# Random telegraph noise failures that escape a test

## Statement

An SRAM cell contains one trap that switches at random between empty and filled, and the cell fails whenever the trap is filled. The mean capture time $\tau_c$ is the mean duration of an empty interval, and the mean emission time $\tau_e$ is the mean duration of a filled interval. An *escape* is the event that the cell passes a continuous test of length $A$ and then fails within the following time $B$ of use.

If the occupancy of the trap is stationary at the start of the test, and the time constants are the same in test and use, the probability of an escape is

$$P_{\rm esc}=\frac{\tau_c}{\tau_c+\tau_e}\,e^{-A/\tau_c}\left(1-e^{-B/\tau_c}\right). \tag{1}$$

If the test runs under other conditions, with time constants $\tau_c'$ and $\tau_e'$, while $\tau_c$ and $\tau_e$ apply in use, then

$$P_{\rm esc}=\frac{\tau_c'}{\tau_c'+\tau_e'}\,e^{-A/\tau_c'}\left(1-e^{-B/\tau_c}\right). \tag{2}$$

The three factors are the probabilities that the trap is empty when the test begins, that it then stays empty throughout the test, and that it then captures a carrier during use. Both equations hold under the following premises.

## Premises

1. **Two-state Markov process.** In a short time $dt$ an empty trap fills with probability $dt/\tau_c+o(dt)$, and a filled trap empties with probability $dt/\tau_e+o(dt)$, whatever its earlier history. The time constants are positive, finite and constant within each period. Primes mark their values in the test.
2. **Failure criterion.** In test and in use, the cell fails at every instant at which the trap is filled and works at every instant at which it is empty.
3. **Continuous observation.** The test occupies $0\le t\le A$ and rejects the cell for any filled interval, however short. Use occupies $A<t\le A+B$, and any filled interval in it counts as a failure, even if the trap empties again. Both $A$ and $B$ are positive.
4. **Stationary start.** At $t=0$ the occupancy has the stationary distribution of the test conditions. No cell is rejected before $t=0$.
5. **Immediate changeover.** At $t=A$ the time constants change at once from their test values to their use values, and the change leaves the state of the trap as it is.

## Proof

### Step 1: the state at the start of the test

Let $q(t)$ be the probability that the trap is empty under test conditions, with no cells removed. The trap is empty at $t+dt$ if it was empty at $t$ and did not capture, or if it was filled and emitted. By premise 1,

$$q(t+dt)=q(t)\left(1-\frac{dt}{\tau_c'}\right)+[1-q(t)]\frac{dt}{\tau_e'}+o(dt).$$

Subtracting $q(t)$, dividing by $dt$ and letting $dt\to0$ gives

$$\frac{dq}{dt}=-\frac{q}{\tau_c'}+\frac{1-q}{\tau_e'}.$$

The right side vanishes at the stationary value

$$q_s=\frac{1/\tau_e'}{1/\tau_c'+1/\tau_e'}=\frac{\tau_c'}{\tau_c'+\tau_e'}. \tag{3}$$

The equation can be written $d(q-q_s)/dt=-\lambda(q-q_s)$ with $\lambda=1/\tau_c'+1/\tau_e'$, so that

$$q(t)=q_s+[q(t_0)-q_s]\,e^{-\lambda(t-t_0)}.$$

Holding the cell under test conditions for a time $t_h$ before observation therefore brings $q$ to within $e^{-\lambda t_h}$ of $q_s$, from any initial state. Premise 4 is the limit $\lambda t_h\to\infty$ and sets $q(0)=q_s$.

### Step 2: passing the test

By premises 2 and 3, passing is equivalent to the trap being empty at $t=0$ and making no capture up to $t=A$. Let $S(t)$ be the probability of no capture up to $t$, given an empty trap at $t=0$. Premise 1 gives

$$S(t+dt)=S(t)\left(1-\frac{dt}{\tau_c'}\right)+o(dt).$$

There is no emission term, because a history that contains a capture remains excluded after the trap has emptied again. Hence $dS/dt=-S/\tau_c'$ with $S(0)=1$, and

$$S(t)=e^{-t/\tau_c'}.$$

The waiting time to the first capture has the density $-dS/dt$ and the mean

$$\int_0^\infty \frac{t}{\tau_c'}\,e^{-t/\tau_c'}\,dt=\tau_c'.$$

The same argument applies to a filled trap and to the conditions of use, so the constants of premise 1 are the mean durations named in the statement. The probability of passing is the probability of an empty start times $S(A)$:

$$P_{\rm pass}=q_s\,e^{-A/\tau_c'}. \tag{4}$$

### Step 3: failing after a pass

A cell that has passed has an empty trap at $t=A$, and by premise 5 it enters use in that state. No second occupancy factor arises, because the state is known. By premise 1, the time already spent empty has no influence on the further waiting time.

Step 2 thus applies afresh, with $\tau_c$ in place of $\tau_c'$. The first capture occurs at $t=A+w$ with density $e^{-w/\tau_c}/\tau_c$. By premise 3 the cell fails in use if $w\le B$, so

$$P_{\rm fail|pass}=\int_0^B\frac{e^{-w/\tau_c}}{\tau_c}\,dw=1-e^{-B/\tau_c}. \tag{5}$$

### Step 4: the joint probability

By the definition of conditional probability,

$$P_{\rm esc}=P_{\rm pass}\,P_{\rm fail|pass}.$$

Inserting (3), (4) and (5) gives (2). Setting $\tau_c'=\tau_c$ and $\tau_e'=\tau_e$ gives (1). ∎

The probability (2) refers to all cells that enter the test, whereas (5) refers to those that pass. Equation (5) contains neither $A$ nor the primed constants. For a given $\tau_c$, a longer test therefore lowers $P_{\rm esc}$ by rejecting more cells and leaves the failure probability of a passing cell unchanged.

## Consequences for a high-temperature test

As a further premise, let both time constants follow Arrhenius laws with temperature-independent prefactors and positive activation energies $E_c$ and $E_e$. The bias is the same in test and use. A test temperature $T_t$ above the use temperature $T_u$ then shortens both times:

$$\tau_j'=\frac{\tau_j}{a_j},\qquad a_j=\exp\left[\frac{E_j}{k_B}\left(\frac1{T_u}-\frac1{T_t}\right)\right]>1,\qquad j=c,e, \tag{6}$$

where $k_B$ is the Boltzmann constant. Define the ratios $r=\tau_e/\tau_c$ and $r'=\tau_e'/\tau_c'=r\,a_c/a_e$, and the effective test length $A_*=a_cA$. Equation (2) becomes

$$P_{\rm esc}=\frac{f(1/\tau_c)}{1+r'},\qquad f(x)=e^{-A_*x}-e^{-(A_*+B)x}. \tag{7}$$

An unheated test, with the trap stationary at $T_u$, is the case $a_c=a_e=1$. In what follows, traps with different $\tau_c$ share the same $r$, $a_c$ and $a_e$.

### When heating lowers the escape probability

**Result.** If $a_e\le a_c$, heating lowers $P_{\rm esc}$ for every $\tau_c$. If $a_e>a_c$, it lowers $P_{\rm esc}$ for $\tau_c<\tau_\times$ and raises it for $\tau_c>\tau_\times$, where

$$\tau_\times=\frac{(a_c-1)A}{\ln[(1+r)/(1+r')]}. \tag{8}$$

**Proof.** On dividing (2) by (1), the factor (5) cancels:

$$\frac{P_{\rm esc}^{\rm hot}}{P_{\rm esc}^{\rm unheated}}=\frac{1+r}{1+r'}\,e^{-(a_c-1)A/\tau_c}.$$

The exponential is below 1 and rises monotonically towards 1 as $\tau_c$ grows. For $a_e\le a_c$ we have $r'\ge r$, so the whole ratio is below 1. For $a_e>a_c$ the prefactor exceeds 1, because the hot trap is more often empty when the test begins. Setting the ratio equal to 1 and taking the logarithm gives (8). ∎

### The trap most likely to escape

**Result.** As a function of $\tau_c$, the escape probability has a single maximum, with position and height

$$\tau_m=\frac{B}{\ln(1+B/A_*)},\qquad P_m=\frac{1}{1+r'}\,\frac{B}{A_*+B}\left(1+\frac{B}{A_*}\right)^{-A_*/B}. \tag{9}$$

**Proof.** The function $f$ is positive for $x>0$ and vanishes at $x=0$ and as $x\to\infty$. Its derivative

$$\frac{df}{dx}=-A_*e^{-A_*x}+(A_*+B)\,e^{-(A_*+B)x}$$

has one zero, given by $e^{Bx}=1+B/A_*$, which is therefore the maximum. At this point $1-e^{-Bx}=B/(A_*+B)$ and $e^{-A_*x}=(1+B/A_*)^{-A_*/B}$. Their product is $f$, and (7) gives (9). ∎

### A population of traps

**Result.** Let each cell of an array hold at most one such trap. Let the expected number of cells with capture time in the interval $d\ln\tau_c$ be $n\,d\ln\tau_c$, with $n$ constant for $\tau_1\le\tau_c\le\tau_2$ and zero outside. The expected number of escapes is then

$$N_{\rm esc}=\frac{n}{1+r'}\left[\ln\left(1+\frac{B}{A_*}\right)-\delta\right],\qquad 0\le\delta\le\frac{\tau_1}{A_*}+\frac{B}{\tau_2}. \tag{10}$$

**Proof.** Expectations add, so (7) with $x=1/\tau_c$ gives

$$N_{\rm esc}=\frac{n}{1+r'}\int_{1/\tau_2}^{1/\tau_1}\frac{f(x)}{x}\,dx.$$

Write $f(x)/x=\int_{A_*}^{A_*+B}e^{-ux}\,du$. This integrand is positive, so Tonelli's theorem permits an exchange of the order of integration:

$$\int_0^\infty\frac{f(x)}{x}\,dx=\int_{A_*}^{A_*+B}\frac{du}{u}=\ln\left(1+\frac{B}{A_*}\right).$$

The quantity $\delta$ is the sum of the two positive tails outside the actual range. For $x<1/\tau_2$, the inequality $f\le 1-e^{-Bx}\le Bx$ bounds the tail by $B/\tau_2$. For $x>1/\tau_1$, the inequality $f\le e^{-A_*x}\le 1/(A_*x)$ bounds it by $\tau_1/A_*$. ∎

## Numerical illustration

A model SRAM array is tested for $A$ = 100 s at $T_t$ = 400 K and then used for $B$ = 3 × 10⁶ s at $T_u$ = 300 K. Its gate-oxide traps have the assumed parameters $E_c$ = 0.6 eV, $E_e$ = 0.7 eV and $r$ = 0.2. All results below belong to this model.

Equation (6) gives $a_c$ = 331 and $a_e$ = 871. Hence $A_*$ = 3.31 × 10⁴ s and $r'$ = 0.0760. The probability of an empty start is 0.929 in the hot test and 0.833 in the unheated test.

The table evaluates (4), (5), (2) and (1) for four assumed capture times.

| $\tau_c$ (s) | $\tau_c'$ (s) | $\tau_e'$ (s) | $P_{\rm pass}$, hot | $P_{\rm fail\mid pass}$ | $P_{\rm esc}$, hot | $P_{\rm esc}$, unheated |
|---|---|---|---|---|---|---|
| 1 × 10⁴ | 30.2 | 2.30 | 0.0339 | 1 | 0.0339 | 0.825 |
| 1 × 10⁵ | 302 | 23.0 | 0.667 | 1 | 0.667 | 0.833 |
| 1 × 10⁶ | 3020 | 230 | 0.899 | 0.950 | 0.854 | 0.792 |
| 1 × 10⁷ | 3.02 × 10⁴ | 2300 | 0.926 | 0.259 | 0.240 | 0.216 |

Heating divides the escape probability of the fastest of these traps by 24.3. Because $a_e>a_c$, equation (8) gives a crossover, at $\tau_\times$ = 3.03 × 10⁵ s. The two slower traps lie above it and escape the hot test more often than the unheated one. By (9), the trap most likely to escape the hot test has $\tau_m$ = 6.64 × 10⁵ s and $P_m$ = 0.874.

The escape probability $P_{\rm esc}$ is plotted against $\tau_c$ for the hot test at 400 K and the unheated test at 300 K, both with $A$ = 100 s and $B$ = 3 × 10⁶ s. Heating moves the rising edge from $\tau_c\approx A$ to $\tau_c\approx A_*$, while the falling edge stays near $\tau_c\approx B$, so the range of traps that are likely to escape narrows. Beyond $\tau_\times$ the hot curve lies above the unheated one, because the hot trap is more often empty when the test begins.

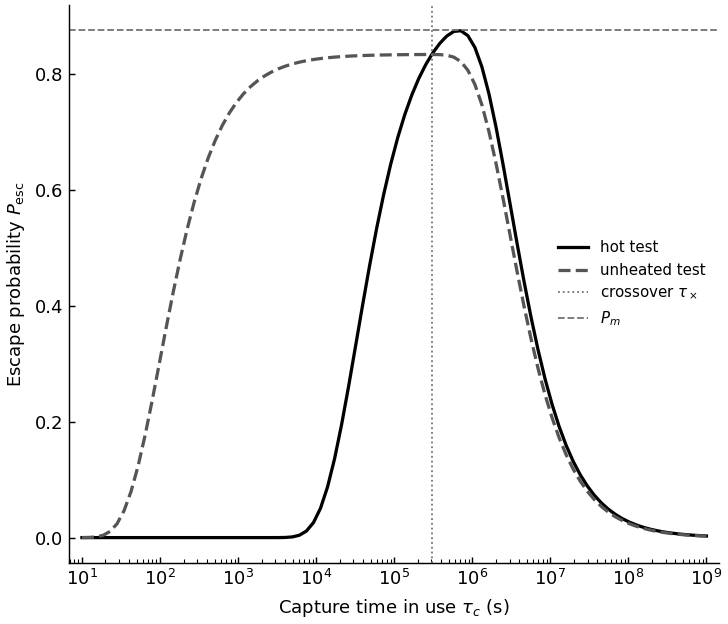

For the population, assume $n$ = 10 cells per unit of $\ln\tau_c$ between $\tau_1$ = 0.1 s and $\tau_2$ = 1 × 10¹⁰ s. The logarithmic term of (10) gives 85.9 expected escapes for the unheated test and 42.0 for the hot test, and $\delta$ lowers either number by at most 0.011. Heating, which shortens the capture times by a factor of 331 and the emission times by a factor of 871, thus divides the expected number of escapes by 2.0.